# Weighting the two lead currents

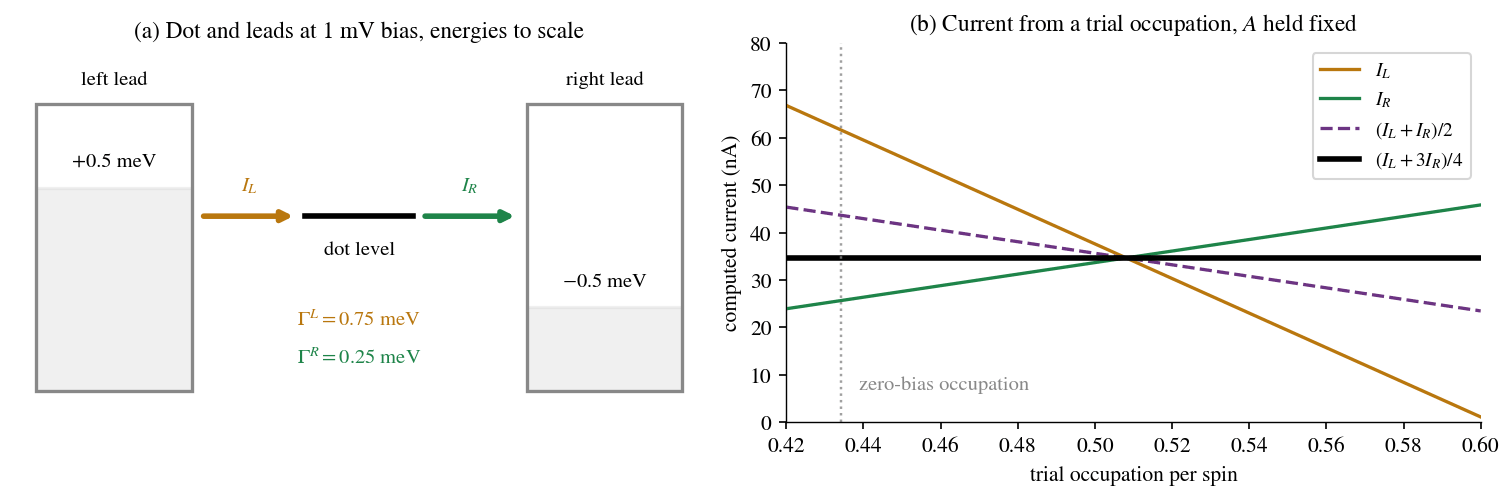

A single level with Coulomb repulsion between its two spins carries current at 1 mV bias. The steady state was computed in the self-consistent second Born approximation. Panel (b) then holds the spectral function $A(\varepsilon)$ fixed and varies only the occupation per spin, $n$. With couplings $\Gamma^{L,R}$ taken as constant in energy, the electron flows from left to right are

$$
I_L=\frac{2e}{h}\,\Gamma^L\!\left[\int\! f_L A\,d\varepsilon-2\pi n\right],\qquad
I_R=\frac{2e}{h}\,\Gamma^R\!\left[2\pi n-\int\! f_R A\,d\varepsilon\right],
$$

where $f_{L,R}$ are the lead Fermi functions. Raising $n$ blocks entry from the left and feeds escape to the right. The steady occupation is where the orange and green lines cross.

Suppose a solver stops early, at the dotted line. There $I_L\approx62$ nA and $I_R\approx26$ nA. A steady state requires the two to be equal, so their difference measures how far the trial occupation is from the solution. Which number should be reported as the current?

Consider the estimate $wI_L+(1-w)I_R$, with the weight $w$ as a setting. Its slope in $n$ is proportional to $(1-w)\Gamma^R-w\Gamma^L$. For $w=\tfrac12$ and $\Gamma^L=3\Gamma^R$, this is $-\Gamma^R$: the dashed line falls exactly as steeply as the green one rises. The slope vanishes at

$$
w=\frac{\Gamma^R}{\Gamma^L+\Gamma^R}=\frac14 ,
$$

so the more weakly coupled lead gets the larger weight. At the dotted line this gives $(62+3\times26)/4=35$ nA, already the height of the crossing, whereas the plain average gives 44 nA. Equal weights are right only for equal couplings.

The weighting removes the explicit error in $n$, but not an error in $A$, which itself depends on the occupation through the repulsion. Inserting the zero-bias $A$ at this same bias gives 38.7 nA: the black line would stay flat, at the wrong height. Convergence of $A$ must therefore be tested separately.